Appendix. The Wolff single-cluster rule and its O(n) embedding

A.1 Model and conventions

A finite graph has N sites and at least one bond. Each bond ⟨ij⟩ joins two distinct sites and is counted once, and no site has more than z bonds. Site i carries a classical unit vector sᵢ with n components: n = 1 is the Ising model, n = 2 the XY model and n = 3 the Heisenberg model. A configuration is written s = (s₁, …, s_N). Its energy, with a coupling J > 0 and no external field, is

H(s) = −J Σ⟨ij⟩ sᵢ·sⱼ.   (A1)

At a temperature T > 0, with β = 1/(k_B T), the distribution to be sampled is w(s) dμ(s), where

w(s) = exp[−βH(s)]/Z.   (A2)

Here Z is the normalising constant and μ is the product of the normalised uniform measures on the unit spheres of the N spins. For n = 1 this measure gives equal weight to +1 and −1. We construct a move that changes a connected set of spins at once, leaves (A2) invariant and is never rejected.

A.2 Reflections and the embedded Ising model

For a unit vector r, the reflection in the plane normal to r acts on a vector v as

Rv = v − 2(r·v)r.   (A3)

Taking the scalar product with r gives r·Rv = −r·v, so a second reflection restores v. For any two vectors u and v, expansion of (A3) gives

(Ru)·(Rv) = u·v − 4(r·u)(r·v) + 4(r·u)(r·v) = u·v,   (A4)

(Ru)·v = u·(Rv) = u·v − 2(r·u)(r·v).   (A5)

By (A4), R is orthogonal. It therefore maps the unit sphere onto itself and preserves the uniform measure on it.

Split each spin as sᵢ = tᵢ + σᵢaᵢr, where tᵢ is perpendicular to r, aᵢ = |r·sᵢ|, and σᵢ = ±1 is the sign of r·sᵢ (either sign will do if aᵢ = 0). The cross terms in sᵢ·sⱼ vanish, and (A1) becomes

H = −J Σ⟨ij⟩ tᵢ·tⱼ − Σ⟨ij⟩ Jᵢⱼσᵢσⱼ,   with Jᵢⱼ = Jaᵢaⱼ ≥ 0.   (A6)

Reflecting spin i reverses σᵢ and keeps tᵢ and aᵢ. For fixed r, the first sum and all the Jᵢⱼ are thus constant under reflections of any of the spins, and the signs σᵢ form an Ising model with non-negative, bond-dependent couplings. This is the embedding.

To each bond assign the dimensionless number

xᵢⱼ = 2βJ(r·sᵢ)(r·sⱼ) = 2βJᵢⱼσᵢσⱼ.   (A7)

By (A5), xᵢⱼ is β times the change in the energy of the bond when one of its two spins is reflected.

Let C be a non-empty set of |C| sites, and let s′ be the configuration obtained from s by reflecting every spin in C. A bond is interior if both its ends lie in C and exterior if neither does. The remaining bonds, with one end in C, form the boundary ∂C. Each reflected end reverses the sign of one factor in (A7), so the values in the new configuration are

x′ᵢⱼ = xᵢⱼ on interior and exterior bonds,   x′ᵢⱼ = −xᵢⱼ on ∂C.   (A8)

Exterior bonds keep their energy because their spins are untouched, and interior bonds keep theirs by (A4). The energy change ΔE = H(s′) − H(s) is therefore given by

βΔE = Σ∂C xᵢⱼ.   (A9)

A.3 Cluster growth and its probability

Let p(x) be a bond probability, a function still to be determined with 0 ≤ p(x) < 1, and write q(x) = 1 − p(x). One move consists of four steps, in which every xᵢⱼ is evaluated in the configuration s from which the move starts.

1. Draw r uniformly on the unit sphere, independently of s.

2. Draw a seed site uniformly from the N sites. It is the first member of the cluster.

3. Take a member i that has not yet been processed. For each neighbour j that is not yet a member, add j with probability p(xᵢⱼ), using a fresh random number. Repeat until all members have been processed.

4. Propose the configuration s′ in which all spins of the cluster are reflected.

Step 3 ends because the graph is finite. A site that is refused through one bond can still join through another. No bond is tested twice, however: after a test from i to j, the site i is a member and is not tested again from j.

The random numbers may therefore be drawn in advance, one for each bond of the graph. Call a bond active if its number would pass the test, which happens independently for each bond with probability p(xᵢⱼ). Every site added in step 3 is joined to the seed by a path of active bonds. Every bond leading out of the finished cluster has been tested and found inactive. Hence the cluster is the connected component of the seed in the graph of active bonds, whatever the order of processing.

This component equals a prescribed set C if and only if three events occur. The seed lies in C, which has probability |C|/N. The active interior bonds connect all sites of C, which has a probability that we call G_C. All boundary bonds are inactive. The three events involve separate random numbers, so their probabilities multiply:

P(C|s,r) = (|C|/N) G_C(s,r) Π∂C q(xᵢⱼ).   (A10)

Explicitly, G_C is a sum over those subsets B of the interior bonds that connect C,

G_C(s,r) = Σ_B [Π(ij in B) p(xᵢⱼ)] [Π(ij interior, not in B) q(xᵢⱼ)],   (A11)

with G_C = 1 for a single site. Since each growth ends in one cluster, the probabilities (A10) sum to 1 over all C.

The reverse move starts from s′ and uses the same r and the same C; it restores s because R is its own inverse. The sum (A11) contains interior bonds alone, so (A8) gives G_C(s′,r) = G_C(s,r). The seed factor is also the same, and on the boundary each xᵢⱼ changes sign. Thus

P(C|s′,r) = (|C|/N) G_C(s,r) Π∂C q(−xᵢⱼ).   (A12)

For any cluster that can be grown, G_C is positive and division gives

P(C|s,r)/P(C|s′,r) = Π∂C q(xᵢⱼ)/q(−xᵢⱼ).   (A13)

Forward and reverse growth therefore differ only at the boundary of the cluster.

A.4 The rejection-free bond probability

The pair (r, C) labels both a move and its reverse. The density of r is the same in the two directions, and the map from s to s′ preserves μ, so no Jacobian arises. The Metropolis–Hastings rule then accepts the proposal with probability min(1, ρ), where

ρ = w(s′)P(C|s′,r)/[w(s)P(C|s,r)].

Inserting (A2), (A9) and (A13) turns this into a product over boundary bonds:

ρ = Π∂C [exp(−xᵢⱼ) q(−xᵢⱼ)/q(xᵢⱼ)].   (A14)

The reverse move has the ratio 1/ρ, so both directions are accepted with certainty if and only if ρ = 1. A sufficient condition is that each factor equals 1:

q(x) = exp(−x) q(−x).   (A15)

The condition is also necessary if one function q is to serve on every graph, because a single-site cluster in a graph of two sites has just one boundary bond.

Equation (A15) relates x to −x and leaves q free on one half of the axis. For x ≥ 0 write q(−x) = g(x), with 0 < g(x) ≤ 1; then q(x) = exp(−x)g(x). The two cases combine into

q(x) = g(|x|) exp(min[0, −x]).

The choice g = 1 makes q as large as possible, and hence p as small as possible, at every x. With (A7) it gives the Wolff rule,

pᵢⱼ = 1 − exp(min[0, −2βJ(r·sᵢ)(r·sⱼ)]).   (A16)

With this probability ρ = 1, and step 4 is carried out without an acceptance test. A bond whose two projections on r have opposite signs has pᵢⱼ = 0, so all spins of a cluster lie on the same side of the reflecting plane.

For n = 1 we have r = ±1, the reflection is sᵢ → −sᵢ, and xᵢⱼ = 2βJsᵢsⱼ. Parallel neighbours are joined with probability p = 1 − exp(−2βJ), and antiparallel neighbours are not joined. Suppose the boundary has m parallel and m′ antiparallel bonds before the flip. The flip exchanges the two kinds, so the boundary factor is (1 − p)^m forward and (1 − p)^m′ in reverse, while (A9) gives ΔE = 2J(m − m′). The ratio (A13) becomes

(1 − p)^(m − m′) = exp[−2βJ(m − m′)] = exp(−βΔE).   (A17)

By (A7), the general rule (A16) is this Ising rule applied to the signs σᵢ, with J replaced by the embedded coupling Jᵢⱼ.

A.5 Invariance and convergence

The statement ρ = 1 is detailed balance for each r and C:

w(s)P(C|s,r) = w(s′)P(C|s′,r).   (A18)

It holds also when G_C = 0, since both sides then vanish. Let f be a bounded measurable function of the configuration, and let s be distributed according to (A2). At fixed r, the mean of f after one move is

Σ_C ∫ dμ(s) w(s)P(C|s,r) f(s′) = Σ_C ∫ dμ(s′) w(s′)P(C|s′,r) f(s′) = ∫ dμ(s′) w(s′) f(s′).

The first equality uses (A18) and the invariance of μ, and the second uses the normalisation of P. The result does not depend on r, and r is drawn independently of s, so it survives the average over r. The Boltzmann distribution is therefore invariant.

Convergence follows from the single-site clusters. Because |xᵢⱼ| ≤ 2βJ, equation (A10) shows that the cluster consists of one prescribed site with probability at least ε = exp(−2βJz)/N, for every s and r.

For n = 1, single flips connect all configurations, so the finite chain is irreducible. A configuration containing a parallel pair of neighbours can recur after two moves, by flipping one spin twice. It can also recur after three, by flipping the pair together and then each of its spins singly. The chain is therefore aperiodic as well, and it converges to (A2).

For n ≥ 2, consider a spin v, and let α be the angle between v and the nearer of ±r. By (A5), v·Rv = 1 − 2cos²α, so Rv makes the angle γ = π − 2α with v. Its direction around v is uniform by symmetry. The uniform measure on the sphere gives a polar angle γ the density b(sin γ)^(n−2), where b normalises it on the interval from 0 to π. The angle α, confined to half that interval, has the density 2b(sin α)^(n−2). Since |dγ/dα| = 2 and sin γ = 2 sin α cos α, the density of Rv relative to the uniform measure is

(sin α/sin γ)^(n−2) = (2 cos α)^(2−n) ≥ 2^(2−n).   (A19)

Now take N successive moves whose clusters are the single sites 1, 2, …, N. This sequence alone bounds the N-move transition probability from below by δμ, with δ = [2^(2−n) ε]^N > 0, for every starting configuration. By Doeblin's theorem the invariant distribution is unique, and the total-variation distance from it after kN moves is at most (1 − δ)^k.

The move thus samples (A2) without rejection for every n ≥ 1, on a finite graph, at T > 0, for the zero-field energy (A1).

A.6 Numerical illustration: a Josephson-junction array

Consider a model of an array of superconducting aluminium islands joined by identical tunnel junctions. Island i has a phase θᵢ, treated as a classical variable, and each junction has the energy −E_J cos(θᵢ − θⱼ). Here E_J = ħI_c/(2e), with I_c the critical current and e the elementary charge. The applied magnetic field is zero, and the model contains neither charging energies nor the fields of the currents. With sᵢ = (cos θᵢ, sin θᵢ), its energy is (A1) with n = 2 and J = E_J. For r = (cos φ, sin φ), equations (A3) and (A7) become

θᵢ → 2φ + π − θᵢ,   xᵢⱼ = 2βE_J cos(θᵢ − φ) cos(θⱼ − φ).   (A20)

Take T = 0.6 K and an assumed critical current of 30 nA at that temperature; the results below belong to this model. Then E_J/k_B = 0.715 K and βE_J = 1.19.

The array is a 3 × 3 square with open edges and 12 junctions. Its islands are numbered row by row and have the phases

θ₁ = 20°, θ₂ = 50°, θ₃ = 90°,
θ₄ = 5°, θ₅ = 70°, θ₆ = 140°,
θ₇ = 330°, θ₈ = 130°, θ₉ = 170°.

Let the drawn direction be φ = 30°, and consider the corner plaquette C = {1, 2, 4, 5}. Reflection takes its four phases to 220°, 190°, 235° and 170°, respectively.

For the interior junctions, (A16) gives p₁₂ = 0.890, p₂₅ = 0.820, p₄₅ = 0.809 and p₁₄ = 0.881, both before and after the reflection. These four bonds form a ring, which connects C when at most one of them is inactive. With qᵢⱼ = 1 − pᵢⱼ, the sum (A11) is

G_C = p₁₂p₂₅p₄₅p₁₄ + q₁₂p₂₅p₄₅p₁₄ + p₁₂q₂₅p₄₅p₁₄ + p₁₂p₂₅q₄₅p₁₄ + p₁₂p₂₅p₄₅q₁₄ = 0.892.

The four boundary junctions contribute as follows.

Junction | x | forward factor q(x) | reverse factor q(−x)
2–3 | 1.120 | 0.326 | 1.000
4–7 | 1.080 | 0.340 | 1.000
5–6 | -0.625 | 1.000 | 0.536
5–8 | -0.317 | 1.000 | 0.728

The boundary products are 0.111 forward and 0.390 in reverse. With the seed factor 4/9, equations (A10) and (A12) give

P(C|s,r) = 0.0439,   P(C|s′,r) = 0.155,   P(C|s,r)/P(C|s′,r) = 0.284.

Independently, summing the cosines over all 12 junctions gives H(s)/k_B = -4.975 K and H(s′)/k_B = -4.220 K. Hence βΔE = 1.26, which equals the sum of the four boundary values of x, as (A9) requires, and exp(−βΔE) = 0.284. The reflection raises the energy, and the forward cluster is grown less often than the reverse one by just this Boltzmann factor. Thus ρ = 1, and the four phases are reflected with certainty once the cluster has been grown.

The growth probabilities P(C|s,r) and P(C|s′,r) and their ratio are plotted against the critical current, for the same phases and cluster, with φ = 30° and T = 0.6 K; the vertical line marks the assumed value of 30 nA. Both probabilities pass through a maximum, because at weak coupling the interior bonds seldom connect the plaquette and at strong coupling the boundary bonds are seldom all inactive. Their ratio is exp(−βΔE) at every coupling and falls along a straight line on the logarithmic axis, since ΔE is proportional to I_c.

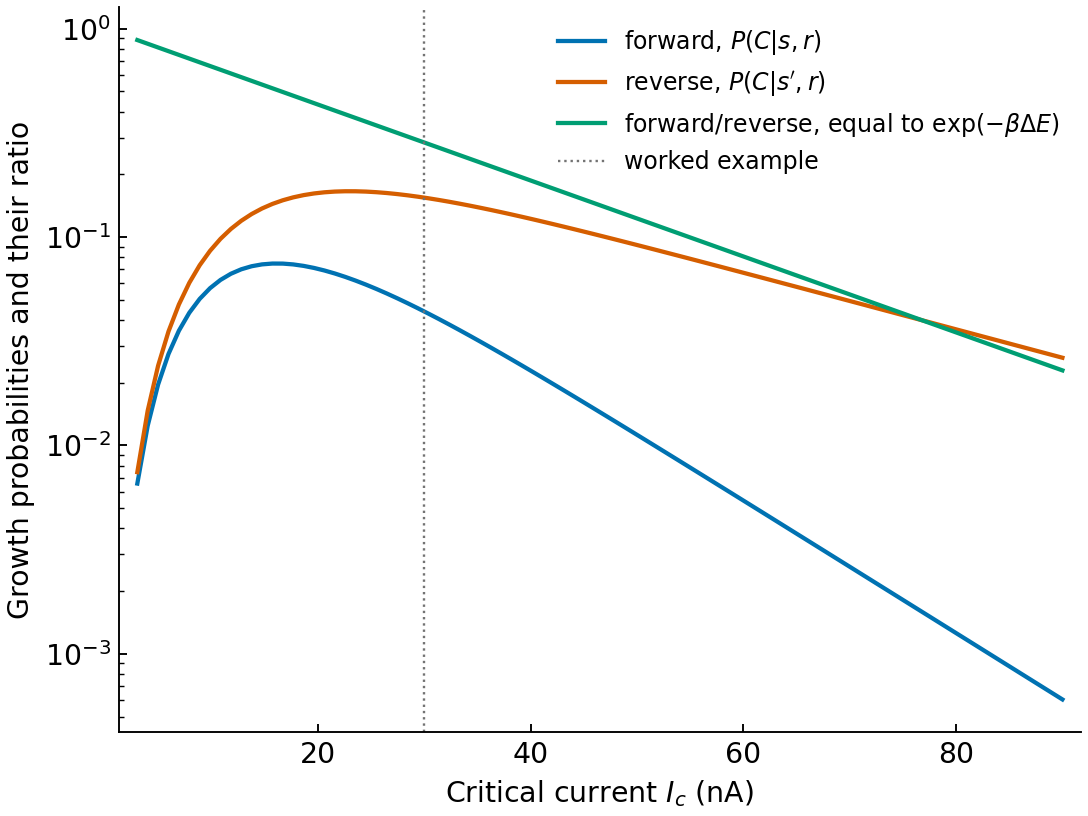

